**Student:** A lidless processor of radius $R=$ 10 mm sits under a cold plate, with grease filling the gap out to the rim. Warpage moves the faces up and down. Why should the grease edge move sideways, and how far?

**Lecturer:** It moves because the grease keeps its volume while the gap changes shape. Take a circular die and these premises. The grease is incompressible, touches both faces and contains no voids. It fills a disc of radius $a\le R$, and its edge is a vertical cylinder, so we assign no volume to a meniscus. Slopes are small, so the curvature of a face is the second radial derivative of its height. The mounting holds the centre gap at $h_0$.

We build the gap from two basis functions, $1$ and $r^2$:

$$g(r)=h_0+\tfrac12\kappa r^2 .$$

Here $\kappa$ is the curvature of the upper face minus that of the lower, so positive $\kappa$ opens the gap towards the rim. We require $g>0$ over the whole die. Initially $\kappa=\kappa_0$ and $a=R$, and the edge gap is $h=h_0+\kappa_0R^2/2$. A temperature change takes $\kappa$ to $\kappa_0+C$.

**Student:** Why two functions? Could one do?

**Lecturer:** Dropping the constant closes the gap at the centre, and dropping $r^2$ removes the curvature, so both must stay. With both, the volume inside radius $a$ is

$$V(a,\kappa)=\int_0^a 2\pi r\,g(r)\,dr=\pi h_0a^2+\frac{\pi}{4}\kappa a^4 . \tag{1}$$

This is linear in $\kappa$. The space under the die therefore changes by

$$\Delta V=\frac{\pi}{4}CR^4 \tag{2}$$

for finite $C$, whatever the initial curvature. That is the displaced volume.

**Student:** The rim opens by $w=CR^2/2$. Multiplying by the area $\pi R^2$ gives twice your result.

**Lecturer:** That product moves the whole face by $w$. The opening is proportional to $r^2$, and so is the enclosed area. The area average of the opening thus lies halfway between zero at the centre and $w$ at the rim. The same argument rewrites (1) in terms of two gaps, the centre gap and the gap $h_a=g(a)$ at the grease edge:

$$V=\pi a^2\,\frac{h_0+h_a}{2}. \tag{3}$$

**Student:** But (2) uses a fixed radius. Once the edge moves it sees a different gap, which changes how far it has to move.

**Lecturer:** Then we solve for the radius and the gap together. Multiply (3) by $h_a-h_0=\kappa a^2/2$ and cancel $a^2$. This leaves $h_a^2-h_0^2=\kappa V/\pi$. Taking the positive root and returning to (3) gives

$$h_a=\sqrt{h_0^2+\frac{\kappa V}{\pi}},\qquad a=\sqrt{\frac{2V}{\pi\,(h_0+h_a)}} . \tag{4}$$

With $V$ equal to the fixed grease volume, this solves the model in closed form as long as $a\le R$.

**Student:** Nested roots hide the scaling. What happens for a small change?

**Lecturer:** Differentiate (1) at constant $V$:

$$2\pi a h_a\,da+\frac{\pi}{4}a^4\,d\kappa=0,\qquad \frac{da}{d\kappa}=-\frac{a^3}{8h_a}. \tag{5}$$

At the initial state $a=R$ and $h_a=h$, so to first order in $C$ the edge moves by

$$\delta a=-\frac{CR^3}{8h}=-\frac{R}{4h}\,w . \tag{6}$$

We call the distance moved the stroke. The minus sign says that opening the rim draws the edge inward. The factor $R/(4h)$ converts vertical motion into horizontal motion: the volume change is collected over the whole face and supplied through an edge strip of height $h$.

**Student:** First order needs a small parameter, and $C$ has units. Small compared with what?

**Lecturer:** Start from parallel faces, so that $\kappa_0=0$, $h=h_0$ and $V=\pi R^2h$. Define $x=CR^2/h=2w/h$. Equation (4) becomes

$$\frac{a}{R}=\sqrt{\frac{2}{1+\sqrt{1+x}}}=1-\frac{x}{8}+\frac{7x^2}{128}+O(x^3). \tag{7}$$

The linear term is (6). The closed-form stroke is the first-order stroke multiplied by $1-7x/16+O(x^2)$, so the rim opening must be small compared with the gap.

We can also fix the direction of the error. As $\kappa$ rises, (4) makes $h_a$ grow and $a$ shrink, so the rate in (5) falls in magnitude. For positive $C$, the first-order stroke is therefore an upper bound.

**Student:** Put in numbers. Can a few micrometres of warpage move the edge by much more than the grease thickness?

**Lecturer:** Take parallel faces with an assumed gap of 50 µm. Let $C=\gamma\,\Delta T$ for a temperature rise $\Delta T$, with an assumed coefficient $\gamma=$ 0.002 m⁻¹ K⁻¹. The numbers that follow belong to this model joint.

A rise of 50 K gives $C=$ 0.100 m⁻¹ and opens the rim by 5 µm. The displaced volume is 0.785 mm³, out of 15.7 mm³ of grease. The factor $R/(4h)$ is 50, so the first-order stroke is 250 µm, or 5.0 times the grease thickness. Three temperature rises give the following comparison, in which the ratio is the closed-form stroke divided by the first-order stroke.

| $\Delta T$ (K) | $x$ | First-order stroke (µm) | Closed-form stroke (µm) | Ratio | $1-7x/16$ |
|---|---|---|---|---|---|
| 5 | 0.020 | 25 | 24.8 | 0.991 | 0.991 |
| 50 | 0.20 | 250 | 230 | 0.922 | 0.912 |
| 100 | 0.40 | 500 | 429 | 0.858 | 0.825 |

**Student:** With parallel faces the centre gap and the edge gap are equal. Your table cannot tell me which belongs in the denominator.

**Lecturer:** Then bow the joint before filling it to the rim. Keep the centre gap and take an assumed $\kappa_0=$ 1 m⁻¹, which doubles the edge gap to 100 µm. The same rise of 50 K displaces the same volume, but (6) now predicts half the stroke, 125 µm. The closed form (4) gives 121 µm. Using the centre gap would have left the prediction at 250 µm.

The temperature rise $\Delta T$ runs from zero to 100 K in the plot, which shows the stroke of the parallel and the bowed joint, both with $R=$ 10 mm, $h_0=$ 50 µm and $\gamma=$ 0.002 m⁻¹ K⁻¹. Doubling the edge gap to 100 µm halves the initial slope. Each closed-form curve falls below its first-order line as the rim opens, and the bowed joint stays closer to its line.

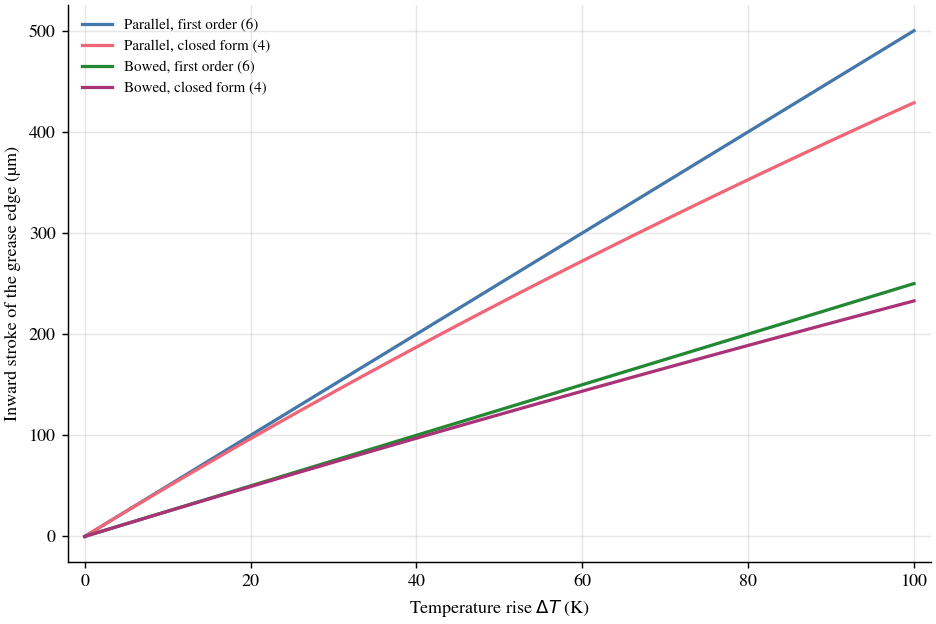

**Student:** You still chose a parabola. How much of this survives for another shape?

**Lecturer:** Take any continuous, positive, axisymmetric gap with edge value $h$, and change it by $\delta g(r)$. To first order, conservation of volume reads

$$2\pi Rh\,\delta a+\int_0^R2\pi r\,\delta g\,dr=0 .$$

Writing $\langle\delta g\rangle$ for the area average over the die, we obtain the general statement

$$\delta a=-\frac{R}{2h}\,\langle\delta g\rangle . \tag{8}$$

The initial shape enters through its edge gap alone, and the deformation through its average alone. A uniform curvature change has $\langle\delta g\rangle=CR^2/4$, which returns (6). The two-function model thus gives the same displaced volume and first-order stroke as any such joint whose curvature changes uniformly at fixed centre gap.

For a different deformation, $\delta g=w\,(r/R)^n$ with $n>0$, the average is $2w/(n+2)$ and $\delta a=-Rw/[(n+2)h]$. A quartic deformation of our parallel joint, with the same rim opening of 5 µm, gives 167 µm, two thirds of the parabolic stroke.

**Student:** Then the fixed centre gap is doing real work. A uniform shift would change the average too.

**Lecturer:** It would. If the centre gap changes by $\delta h_0$, equation (2) becomes

$$\Delta V=\pi R^2\,\delta h_0+\frac{\pi}{4}CR^4 .$$

Holding the rim gap fixed requires $\delta h_0=-CR^2/2$, which reverses the sign of the displaced volume. Holding the mean gap fixed requires $\delta h_0=-CR^2/4$, and the edge stays where it is. The constraint imposed by the mounting is therefore part of the result.

**Student:** So far the grease retreats and comes back, because (4) assigns one radius to each curvature. Where is the pump-out?

**Lecturer:** Start with the full, parallel joint and cool it by 50 K, so that $\kappa=-C$ with the same positive $C$ and $x$ as in the middle row of the table. The gap stays open because $x<2$. The space under the die shrinks by $\pi CR^4/4$, and that volume passes over the rim. Add the premise that expelled grease does not return. When the faces are parallel again, the remaining grease has a radius $a_1$ given by

$$\pi a_1^2h=\pi R^2h-\frac{\pi}{4}CR^4,\qquad a_1=R\sqrt{1-\frac{x}{4}} .$$

This leaves a bare ring 253 µm wide, covering a fraction $x/4$ of the die, or 5 %.

**Student:** And each further cycle removes the same amount?

**Lecturer:** No. The remaining volume is $V(R,-C)$, and by (1) the space $V(R,\kappa)$ is at least that large whenever $\kappa\ge-C$. Under our premises, later cycles within that range move the edge back and forth according to (4) and expel nothing more. The loss is set by the most negative curvature reached, while the stroke recurs in every cycle.